# Multi-hit limit on solubility contrast

**Claim.** A cage turns insoluble after at least $m$ independent Poisson activations with mean $x$ proportional to dose. The slope of the insoluble fraction against the natural logarithm of dose is then

$$S_m(x)=\frac{x^m e^{-x}}{(m-1)!}.$$

It peaks at $x=m$, and its peak height approaches $\sqrt{m/(2\pi)}$ as $m$ grows.

**Plan.** Solve the case $m=2$, which has three states. Extend it to any $m$. Put in $m=6$ for a model butyltin cage that needs six Sn–C cleavages. Then let the supply of bonds run out, to see what the Poisson premise does.

## 1. Premises and conventions

- All cages are identical and receive the same dose $D$.
- One activation is one Sn–C cleavage. Cleavages are not reversed.
- In a small dose increment $dD$ a cage suffers one cleavage with probability $dD/D_0$, whatever happened to it before. Two cleavages in the same increment have a probability of order $dD^2$.
- Hence the number of cleavages is Poisson distributed with mean $x=D/D_0$.
- A cage with fewer than $m$ cleavages dissolves in the developer. A cage with $m$ or more stays.
- $F_m(x)$ is the expected fraction of insoluble cages.
- Contrast here means $S_m=dF_m/d\ln D$. Since $D_0$ is constant, $d\ln D=d\ln x$ and $S_m=x\,dF_m/dx$. The slope per decade of dose is $S_m\ln 10$.

The threshold $m=6$ defines the model cage. For doses in absolute units, take an assumed $D_0=$ 50 J/m². Peak slopes and the dose ratios $D_{90}/D_{10}$ of section 6 do not depend on $D_0$.

## 2. Smallest model: three states

One hit ($m=1$) gives a two-state problem without an intermediate. The smallest multi-hit problem has $m=2$ and the states

- 0: intact, soluble;
- 1: one cleavage, soluble;
- 2: two or more cleavages, insoluble.

Let $p_0$ and $p_1$ be the probabilities of the soluble states. With $x$ as the independent variable every step has unit rate:

$$\frac{dp_0}{dx}=-p_0,\qquad \frac{dp_1}{dx}=p_0-p_1,\qquad \frac{dF_2}{dx}=p_1.$$

Start from $p_0=1$, $p_1=F_2=0$ at $x=0$.

**Solution.** The first equation gives $p_0=e^{-x}$. Multiply the second by $e^x$: $d(e^xp_1)/dx=1$, so $p_1=xe^{-x}$. Conservation of probability gives

$$F_2=1-(1+x)e^{-x}.$$

**Slope.** From the third equation,

$$S_2=x\,p_1=x^2e^{-x}.$$

**Peak.** $dS_2/dx=x(2-x)e^{-x}$ is positive for $0<x<2$ and negative for $x>2$. The maximum is at $x=2$, with height $4e^{-2}=$ 0.541. At that dose the insoluble fraction is $1-3e^{-2}=$ 0.594.

**Comparison with one hit.** For $m=1$, $F_1=1-e^{-x}$ and $S_1=xe^{-x}$, with maximum $e^{-1}=$ 0.368 at $x=1$. The second hit raises the peak slope by the factor $4/e=$ 1.47.

**Comparison with the claim.** Setting $m=2$ in $x^me^{-x}/(m-1)!$ gives $x^2e^{-x}$. Slope, peak position and peak height all agree. The large-$m$ expression gives $\sqrt{2/(2\pi)}=$ 0.564, so the three-state peak reaches the fraction 0.960 of it.

**Mechanism.** The slope is the flux into the insoluble state, multiplied by $x$. That flux comes from cages that are one cleavage short. At small $x$ few cages have got that far; at large $x$ few are left there.

## 3. Any number of hits

Extend the chain to the soluble states $0,1,\dots,m-1$ and one insoluble state. For $1\le k\le m-1$,

$$\frac{dp_k}{dx}=p_{k-1}-p_k\quad\Longrightarrow\quad \frac{d}{dx}\left(e^xp_k\right)=e^xp_{k-1}.$$

Starting from $p_0=e^{-x}$, repeated integration gives $p_k=x^ke^{-x}/k!$. Therefore

$$F_m=1-e^{-x}\sum_{k=0}^{m-1}\frac{x^k}{k!},\qquad \frac{dF_m}{dx}=p_{m-1}=\frac{x^{m-1}e^{-x}}{(m-1)!}.$$

Multiplication by $x$ gives the claimed slope,

$$\boxed{S_m=\frac{x^me^{-x}}{(m-1)!}}$$

**Peak position.** Take the logarithmic derivative:

$$\frac{d\ln S_m}{d\ln x}=m-x.$$

It changes sign once, from positive to negative, at $x=m$. The steepest point lies at the dose $D=mD_0$, where the mean number of cleavages equals the threshold.

**Peak height.**

$$C_m=S_m(m)=\frac{m^me^{-m}}{(m-1)!}.$$

**Growth with $m$.** The ratio of successive peaks is

$$\frac{C_{m+1}}{C_m}=\frac1e\left(1+\frac1m\right)^{m+1}>1,$$

because $(m+1)\ln(1+1/m)>1$ for every $m\ge1$. Each additional required hit raises the peak contrast.

## 4. Why the peak grows as a square root

**Shape of the peak.** Put $u=\ln(x/m)$, the logarithmic distance from the peak. Substitution into $S_m$ gives

$$S_m=C_m\exp\left[m\left(1+u-e^u\right)\right].$$

The expansion of $e^u$ turns the exponent into $-mu^2/2-mu^3/6-\dots$. The leading term is a Gaussian in $\ln D$ with standard deviation $1/\sqrt m$.

**Fixed area.** $F_m$ rises from 0 to 1 over the whole dose axis, so

$$\int_{-\infty}^{\infty}S_m\,du=1.$$

By Laplace's method the integral of the exponential factor tends to $\sqrt{2\pi/m}$, in the sense that the ratio of the two tends to 1. A peak of unit area and width $1/\sqrt m$ must have a height that grows as $\sqrt m$:

$$C_m\sim\sqrt{\frac{m}{2\pi}}.$$

**Bounds.** Robbins' form of Stirling's formula holds for every integer $m\ge1$:

$$m!=\sqrt{2\pi m}\left(\frac me\right)^me^{r_m},\qquad \frac1{12m+1}<r_m<\frac1{12m}.$$

With $C_m=m\cdot m^me^{-m}/m!$ it follows that

$$C_m=\sqrt{\frac m{2\pi}}\;e^{-r_m}<\sqrt{\frac m{2\pi}}.$$

So the limiting expression is also an upper bound. The ratio of peak height to bound tends to 1. The difference is smaller than $\sqrt{m/(2\pi)}/(12m)$ and tends to 0.

The mean number of cleavages $x$ is the horizontal axis, on a logarithmic scale, for the slope $S_m$ at fixed thresholds $m=1$, 2, 6 and 24. With increasing $m$ the peak moves to higher dose, narrows and grows. The curve $\sqrt{x/(2\pi)}$ gives the bound on the peak height at each peak position $x=m$, and every peak lies just below it.

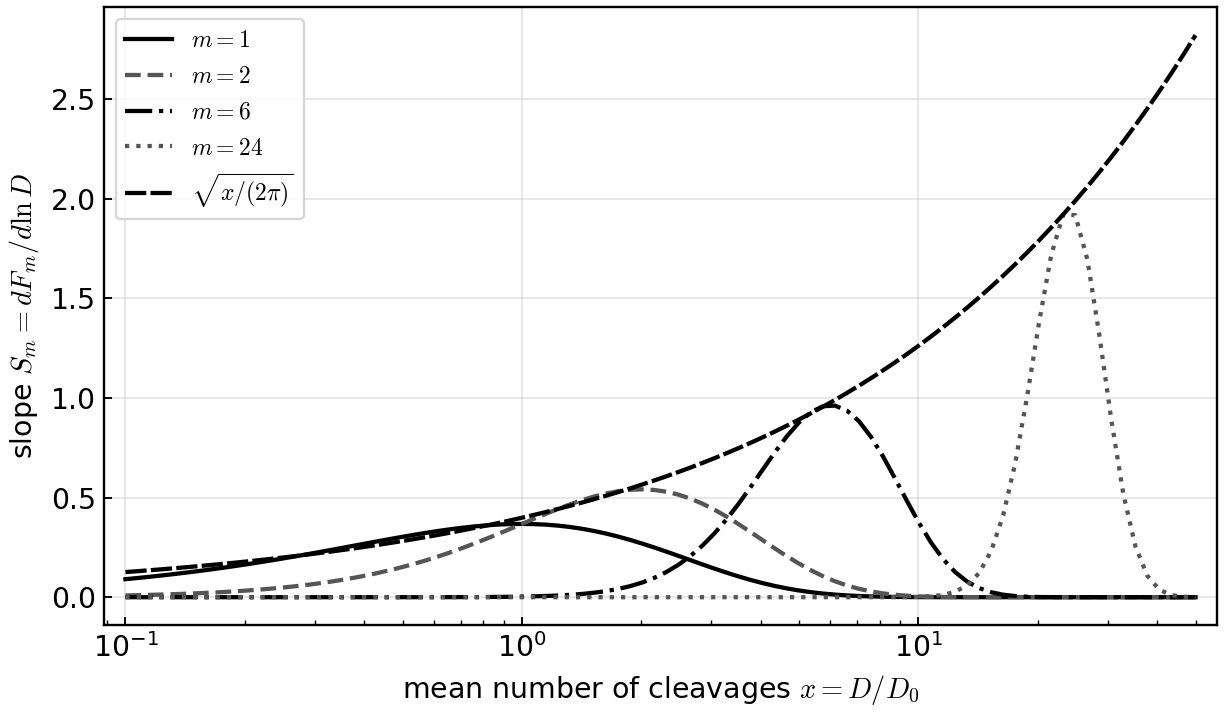

## 5. Numbers for the six-cleavage cage

The chain now has seven states: six soluble ones, with 0 to 5 cleavages, and one insoluble state. The slope is

$$S_6=\frac{x^6e^{-x}}{120},$$

with its maximum at $x=6$.

| $m$ | $F_m$ at peak | $C_m$ | $\sqrt{m/(2\pi)}$ | ratio |
|---|---|---|---|---|
| 1 | 0.632 | 0.368 | 0.399 | 0.922 |
| 2 | 0.594 | 0.541 | 0.564 | 0.960 |
| 6 | 0.554 | 0.964 | 0.977 | 0.986 |
| 24 | 0.527 | 1.95 | 1.95 | 0.997 |

For six cleavages:

- The peak slope is 0.964 per unit of $\ln D$, or 2.22 per decade.
- With the assumed $D_0$ the steepest point is at 300 J/m².
- Going from one hit to six multiplies the peak slope by 2.62. The square-root law alone would give $\sqrt6=$ 2.45. The actual factor is larger because $C_1$ lies further below its bound, in relative terms, than $C_6$ does.

## 6. What the limit means for a dose pattern

**Small dose change.** Since $S_m\le C_m$ at every dose,

$$|\Delta F_m|\le C_m\,|\Delta\ln D|.$$

Raise the dose by the fraction 0.05. For $m=6$ the insoluble fraction can change by at most 0.04702. Starting at the peak, $x=6$, it changes by 0.04691. For $m=1$ the bound is 0.01795.

**Full transition.** Let $D_{10}$ and $D_{90}$ be the doses at which $F_m$ equals 1/10 and 9/10. The rise is 4/5, so

$$\ln\frac{D_{90}}{D_{10}}\ge\frac{4}{5\,C_m}.$$

The dose ratio follows from the roots of $F_m(x)=1/10$ and $F_m(x)=9/10$:

| $m$ | $D_{90}/D_{10}$ | lower bound $e^{4/(5C_m)}$ |
|---|---|---|
| 1 | 21.9 | 8.80 |
| 2 | 7.31 | 4.38 |
| 6 | 2.94 | 2.29 |

The ratios exceed the bounds because the slope falls off on both sides of the peak. For the six-cleavage cage with the assumed $D_0$, the transition runs from 158 to 464 J/m².

**Hits needed for a given dose ratio.** Suppose a pattern supplies the ratio $r$ between bright and dark regions, and the insoluble fraction must rise from 1/10 to 9/10 between them. Combining the last inequality with $C_m<\sqrt{m/(2\pi)}$ gives the necessary condition

$$m>2\pi\left(\frac{4}{5\ln r}\right)^2.$$

For $r=$ 2 the right side is 8.37. Six hits do not suffice, in agreement with the ratio in the table.

## 7. Threshold count in the toe

On a double logarithmic plot the count $m$ appears directly. Factor the first term out of the Poisson tail:

$$F_m=\frac{x^me^{-x}}{m!}\left[1+\frac{x}{m+1}+\frac{x^2}{(m+1)(m+2)}+\dots\right].$$

Division of $S_m$ by $F_m$ gives

$$\frac{d\ln F_m}{d\ln D}=\frac{S_m}{F_m}=\frac{m}{1+\dfrac{x}{m+1}+\dfrac{x^2}{(m+1)(m+2)}+\dots}.$$

This tends to $m$ as $x\to0$ and is smaller than $m$ for every $x>0$. For $m=6$ it has dropped to 1.74 at $x=6$.

The two slopes answer different questions. The double logarithmic slope at low dose is $m$, but it belongs to a vanishing insoluble fraction. The slope of the fraction itself stays below $\sqrt{m/(2\pi)}$.

## 8. Finite supply of bonds

The Poisson premise keeps the cleavage rate constant while bonds are used up. Replace it by $N$ equivalent bonds, each cleaved independently at the rate $1/(ND_0)$ per unit dose. The initial rate per cage is again $1/D_0$.

Let $y=x/N=D/(ND_0)$. A given bond is cleaved with probability $p=1-e^{-y}$, and

$$F_{N,m}=\sum_{k=m}^{N}\binom Nk p^k(1-p)^{N-k}.$$

On differentiation with respect to $p$ neighbouring terms cancel, which leaves $m\binom Nm p^{m-1}(1-p)^{N-m}$. With $dp/dy=e^{-y}$,

$$S_{N,m}=m\binom Nm\,y\left(1-e^{-y}\right)^{m-1}e^{-(N-m+1)y}.$$

**Return to Poisson.** Hold $x$ and $m$ fixed and let $N\to\infty$. Then $\binom Nm\to N^m/m!$ in ratio, $1-e^{-y}\to x/N$ in ratio, and the last factor tends to $e^{-x}$. The result is $S_m$.

**Peak.** Setting the derivative of $\ln S_{N,m}$ to zero gives

$$\frac1y+\frac{m-1}{e^y-1}=N-m+1.$$

The left side falls steadily from infinity to zero, so there is one root.

**Smallest case.** For $N=m=2$ both bonds must go, and $F_{2,2}=(1-e^{-y})^2$. The slope $2y(1-e^{-y})e^{-y}$ peaks at $x=2y=$ 2.89 with height 0.521, against 0.541 at $x=2$ for the three-state Poisson chain.

**Six cleavages.** Take two assumed bond counts:

| bonds $N$ | $D/D_0$ at peak | peak slope |
|---|---|---|
| 6 | 13.7 | 0.816 |
| 12 | 7.80 | 0.950 |
| Poisson | 6 | 0.964 |

In these cases depletion moves the peak to higher dose and lowers it. With 12 bonds the peak slope is 1.4 % below the Poisson value. With 6 bonds the loss is 15 %.

## 9. Problems

**1. Linear dose axis.** Where is $F_m$ steepest against $x$ instead of $\ln x$?

*Solution.* For $m\ge2$, $dF_m/dx=x^{m-1}e^{-x}/(m-1)!$ has the logarithmic derivative $(m-1)/x-1$, which vanishes at $x=m-1$. For six cleavages the steepest point is $x=5$, with slope 0.175. The choice of axis shifts the steepest point by one mean cleavage.

**2. Cleavages in pairs.** Each independent event now breaks two Sn–C bonds at once. Six cleavages are still required, and the mean number of cleavages per unit dose is unchanged. What happens to the contrast?

*Solution.* Three events suffice, and their mean number is $z=x/2$. The slope is $z^3e^{-z}/2$, with its peak at $z=3$, which is $x=6$. The peak dose stays the same. The peak slope is $C_3=$ 0.672, a factor 0.697 times the value for single cleavages. The integer $m$ in the limit counts independent events, not broken bonds.

**3. Doubling the threshold.** By what factor does the peak slope grow when $m$ is replaced by $2m$?

*Solution.* From section 4, $C_{2m}/C_m=\sqrt2\,e^{r_m-r_{2m}}$, which tends to $\sqrt2$. Going from 6 to 12 hits gives 1.424, against $\sqrt2=$ 1.414. The peak dose doubles at fixed $D_0$, so this gain in contrast costs a factor of two in dose.